# Discrete operating densities of a slot-fed planar surface-wave plasma

**Student:** A plasma can have any density it likes. Why should a microwave window pick out a discrete list?

**Lecturer:** Because the frequency is fixed and the geometry fixes the radial wavenumber. The density is then the one free quantity left in the resonance condition. Let me state the premises:

- SI units, with fields varying as $e^{-i\omega t}$ and $k_0=\omega/c$.
- A metal plate at $z=0$, closed except for slots. A lossless, isotropic window of relative permittivity $\varepsilon_d>1$ fills $0<z<d$.
- Plasma fills $z>d$, uniform right up to the window and deep enough that the field decays to zero within it.
- A perfectly conducting cylinder $r=R$ surrounds both layers.
- The plasma is cold, collisionless and unmagnetised, with immobile ions.

Its relative permittivity is therefore
$$\varepsilon_p=1-\frac{n}{n_{\rm crit}},\qquad n_{\rm crit}=\frac{\varepsilon_0 m_e\omega^2}{e^2}.$$
I take $n\neq n_{\rm crit}$, so $\varepsilon_p\neq0$. By "operating density" I mean a density at which the response to a fixed slot field has a pole.

**Student:** Which fields do you allow?

**Lecturer:** Transverse magnetic ones, with $H_z=0$. In each layer, of permittivity $\varepsilon$, write
$$E_z=f(z)\,\psi,\qquad \psi=J_m(kr)\cos m\phi,\qquad \nabla_t^2\psi=-k^2\psi .$$
Here $k>0$, and $\nabla_t$ acts in the plane of the window. The wave equation $\nabla^2E_z+\varepsilon k_0^2E_z=0$ becomes
$$f''=(k^2-\varepsilon k_0^2)f .$$
Zero divergence of $\mathbf E$ is satisfied by
$$\mathbf E_t=\frac{f'}{k^2}\nabla_t\psi,$$
since its transverse divergence is $-f'\psi$.

On the side wall both $E_z$ and $E_\phi$ must vanish. Both do if $\psi=0$ there, which requires $J_m(kR)=0$. That is where the discrete $k$ comes from.

**Student:** And at the window surface? I would have guessed that $E_z$ is continuous.

**Lecturer:** It isn't; the tangential fields are. Faraday's law, $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$, gives
$$\mathbf H_t=\frac{1}{i\omega\mu_0}\left(\frac{f''}{k^2}-f\right)\hat{\mathbf z}\times\nabla_t\psi=\frac{i\omega\varepsilon_0\,\varepsilon f}{k^2}\,\hat{\mathbf z}\times\nabla_t\psi .$$
The last step uses $f''-k^2f=-\varepsilon k_0^2f$ and $k_0^2=\omega^2\varepsilon_0\mu_0$. Continuity of $\mathbf E_t$ and $\mathbf H_t$ therefore means that $f'$ and $\varepsilon f$ are continuous.

## The undriven mode

**Lecturer:** Close the slots for a moment. The metal plate requires $\mathbf E_t=0$, hence $f'(0)=0$. Consider first a wave that is evanescent across the window, $k^2>\varepsilon_dk_0^2$, and define
$$q=\sqrt{k^2-\varepsilon_dk_0^2},\qquad p=\sqrt{k^2-\varepsilon_pk_0^2}.$$
The solutions are
$$f=A\cosh qz\quad(0<z<d),\qquad f=Be^{-p(z-d)}\quad(z>d).$$
The two continuity conditions read
$$\varepsilon_dA\cosh qd=\varepsilon_pB,\qquad qA\sinh qd=-pB .$$
Neither $A$ nor $B$ can vanish in a nonzero mode. Dividing the second condition by the first gives
$$T\equiv\frac{q\tanh qd}{\varepsilon_d}=-\frac{p}{\varepsilon_p}.$$

**Student:** You assumed that $p$ is real. What if the plasma is underdense and carries the wave away?

**Lecturer:** The premises exclude that here. If $0<\varepsilon_p\le1$, then $k^2>\varepsilon_dk_0^2>k_0^2\ge\varepsilon_pk_0^2$, so $p$ is real and positive. The left side of the condition is then positive and the right side negative. No mode exists, so $\varepsilon_p$ must be negative.

Set $x=-\varepsilon_p=n/n_{\rm crit}-1>0$. The condition becomes
$$Tx=p=\sqrt{k^2+xk_0^2}.$$

**Student:** Now you will square it. Squaring creates false roots.

**Lecturer:** It would if the two sides could differ in sign. Both are positive when $x>0$, so for positive $x$ the squared equation is equivalent to the original:
$$T^2x^2-k_0^2x-k^2=0 .$$
The product of its roots is $-k^2/T^2<0$, so there is one positive root. Taking it gives
$$\boxed{\;\frac{n}{n_{\rm crit}}=1+\frac{k_0^2+\sqrt{k_0^4+4k^2T^2}}{2T^2}\;}$$
with $J_m(kR)=0$ and $k^2>\varepsilon_dk_0^2$. Each allowed $k$ has one density.

## What the slots do

**Student:** But you closed the slots. A driven system responds at any density, so why should these values matter?

**Lecturer:** Open them and prescribe the tangential field $\mathbf E_s$ on the plane $z=0$: zero on metal, given in the slots. Its share in our mode is
$$f'(0)=S=\frac{\int\mathbf E_s\cdot\nabla_t\psi\,dA}{\int\psi^2\,dA}.$$
This follows because $\psi=0$ on the wall, so Green's theorem gives $\int|\nabla_t\psi|^2dA=k^2\int\psi^2dA$. The same theorem makes the gradients of different modes orthogonal. Transverse electric fields have the form $\hat{\mathbf z}\times\nabla_t\chi$, and their overlap with $\nabla_t\psi$ is a boundary term that vanishes with $\psi$.

In the window we now have
$$f=A\cosh qz+\frac{S}{q}\sinh qz .$$
For $\varepsilon_p=-x$ the continuity conditions are
$$\varepsilon_d\left(A\cosh qd+\frac Sq\sinh qd\right)=-xB,$$
$$qA\sinh qd+S\cosh qd=-pB .$$
Eliminating $B$ and dividing by $\varepsilon_d\cosh qd$ gives
$$A=-S\,\frac{\dfrac1{\varepsilon_d}-\dfrac{p\tanh qd}{qx}}{T-p/x}.$$

**Student:** The numerator could vanish at the same density and cancel your pole.

**Lecturer:** Check it. At resonance $p/x=T=q\tanh(qd)/\varepsilon_d$, so the numerator equals
$$\frac{1-\tanh^2qd}{\varepsilon_d}=\frac{1}{\varepsilon_d\cosh^2qd}\neq0 .$$
The denominator has a simple zero, because
$$\frac px=\sqrt{\frac{k^2}{x^2}+\frac{k_0^2}{x}}$$
falls with $x$ at a nonzero rate. Hence $A$ has a simple pole at the boxed density whenever $S\neq0$. The slots decide which modes are excited, through $S$. For a prescribed slot field they do not move the poles.

**Student:** Then which density does the discharge choose?

**Lecturer:** That needs a balance between absorbed and lost power, which we haven't used. The field equations supply the list of resonances.

## The order of the list

**Student:** I would expect a shorter wavelength to need a denser plasma.

**Lecturer:** The equation says the opposite. Divide the quadratic by $k^2$:
$$\frac{T^2}{k^2}x^2-\frac{k_0^2}{k^2}x-1=0,\qquad \frac{T^2}{k^2}=\frac{1}{\varepsilon_d^2}\left(1-\frac{\varepsilon_dk_0^2}{k^2}\right)\tanh^2qd .$$
As $k$ grows, $T^2/k^2$ rises and $k_0^2/k^2$ falls. At a fixed positive $x$ the left side therefore increases, which moves its positive root to smaller $x$. Density falls with increasing $k$.

At the lower edge, $k^2\to\varepsilon_dk_0^2$, we have $T\to0$ and $x\to\infty$. At large $k$, $T\to k/\varepsilon_d$ and $x\to\varepsilon_d$. Since $x$ decreases towards that limit, every mode of this class obeys
$$n>(1+\varepsilon_d)\,n_{\rm crit}.$$

**Student:** So the small Bessel zeros, with $k^2<\varepsilon_dk_0^2$, give no resonance at all?

**Lecturer:** That doesn't follow. There the window field oscillates. Put $q=is$ with $s=\sqrt{\varepsilon_dk_0^2-k^2}$; then $f=A\cos sz$ and
$$T=-\frac{s\tan sd}{\varepsilon_d}.$$
If this $T$ is positive, the steps from $Tx=p$ onward hold unchanged and an overdense resonance exists. If it is negative, none does. These modes stand outside the bound just derived, which used $k^2>\varepsilon_dk_0^2$.

## A window at 5.8 GHz

**Student:** Give me numbers, then.

**Lecturer:** Take a window of radius 10 cm and thickness 0.8 cm. I treat it as a model dielectric with an assumed isotropic permittivity $\varepsilon_d=$ 3.8, so the densities belong to the model. First,
$$k_0=\frac{\omega}{c},\qquad n_{\rm crit}=\frac{\varepsilon_0m_e\omega^2}{e^2}$$
give $k_0=$ 122 m⁻¹ and $n_{\rm crit}=$ 4.17 × 10¹¹ cm⁻³.

The edge of the evanescent class lies at $kR=\sqrt{\varepsilon_d}\,k_0R=$ 23.70. For $m=0$, the seventh zero of $J_0$, 21.21, lies below it and the eighth, 24.35, above. The surface-wave list therefore starts with the eighth zero:

| Zero of $J_0$ | $kR$ | $T$ (m⁻¹) | $n/n_{\rm crit}$ | $n$ (cm⁻³) | $1/p$ (mm) |
|---|---|---|---|---|---|
| 8th | 24.35 | 6.23 | 386 | 1.61 × 10¹⁴ | 0.417 |
| 9th | 27.49 | 29.6 | 22.0 | 9.19 × 10¹² | 1.61 |
| 10th | 30.63 | 46.7 | 11.8 | 4.91 × 10¹² | 1.99 |

The last column is the decay length of the field in the plasma, from $p=Tx$.

**Student:** The first density is more than ten times the second. Is that a slip?

**Lecturer:** No. The eighth zero lies close to the edge, where $T$ is small and the required density grows without bound as $T\to0$.

$kR$ is varied continuously in the plot of the resonant $n/n_{\rm crit}$, with the frequency held at 5.8 GHz, $R$ at 10 cm, $d$ at 0.8 cm and $\varepsilon_d$ at 3.8; the points mark the three modes of the table. The curve drops steeply just above the edge, where the eighth zero sits, and then flattens towards the bound $1+\varepsilon_d$.

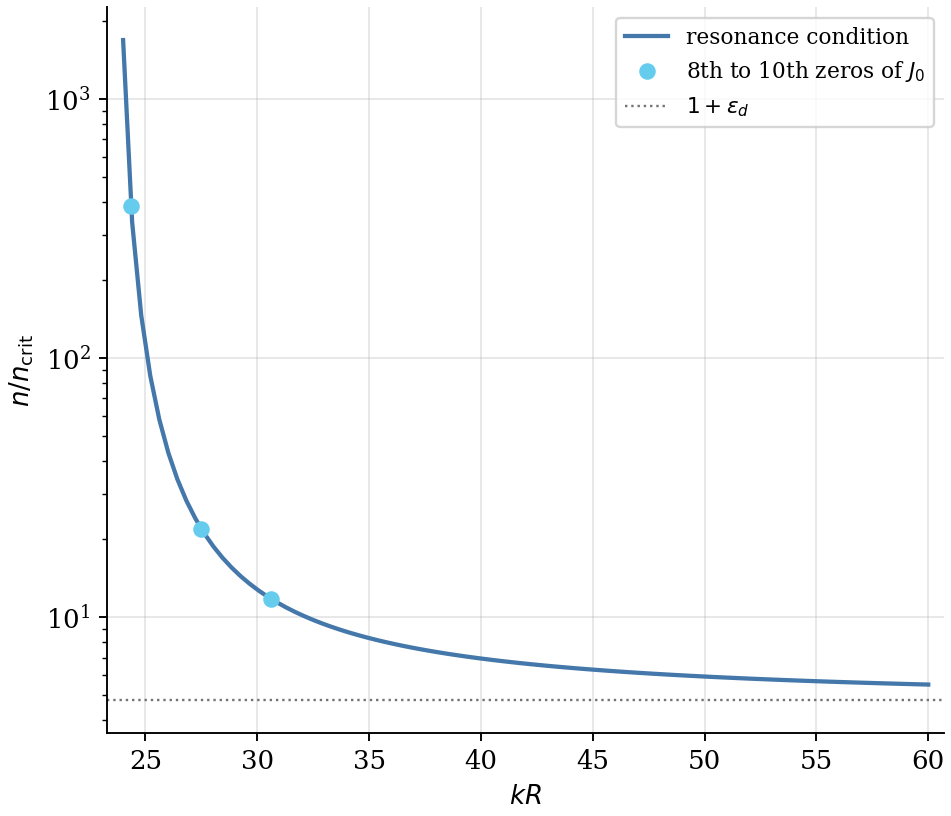

**Student:** And the first zero of $J_0$, which you left out?

**Lecturer:** It belongs to the oscillating class. With $kR=$ 2.405, the formula for $s$ gives $T=$ 190 m⁻¹. That is positive, so there is a resonance at $n/n_{\rm crit}=$ 1.44, below the surface-wave bound $1+\varepsilon_d=$ 4.80. The surface waves themselves, for $m=0$, begin at 1.61 × 10¹⁴ cm⁻³ and step down through 9.19 × 10¹² and 4.91 × 10¹² cm⁻³ towards $(1+\varepsilon_d)n_{\rm crit}=$ 2.00 × 10¹² cm⁻³.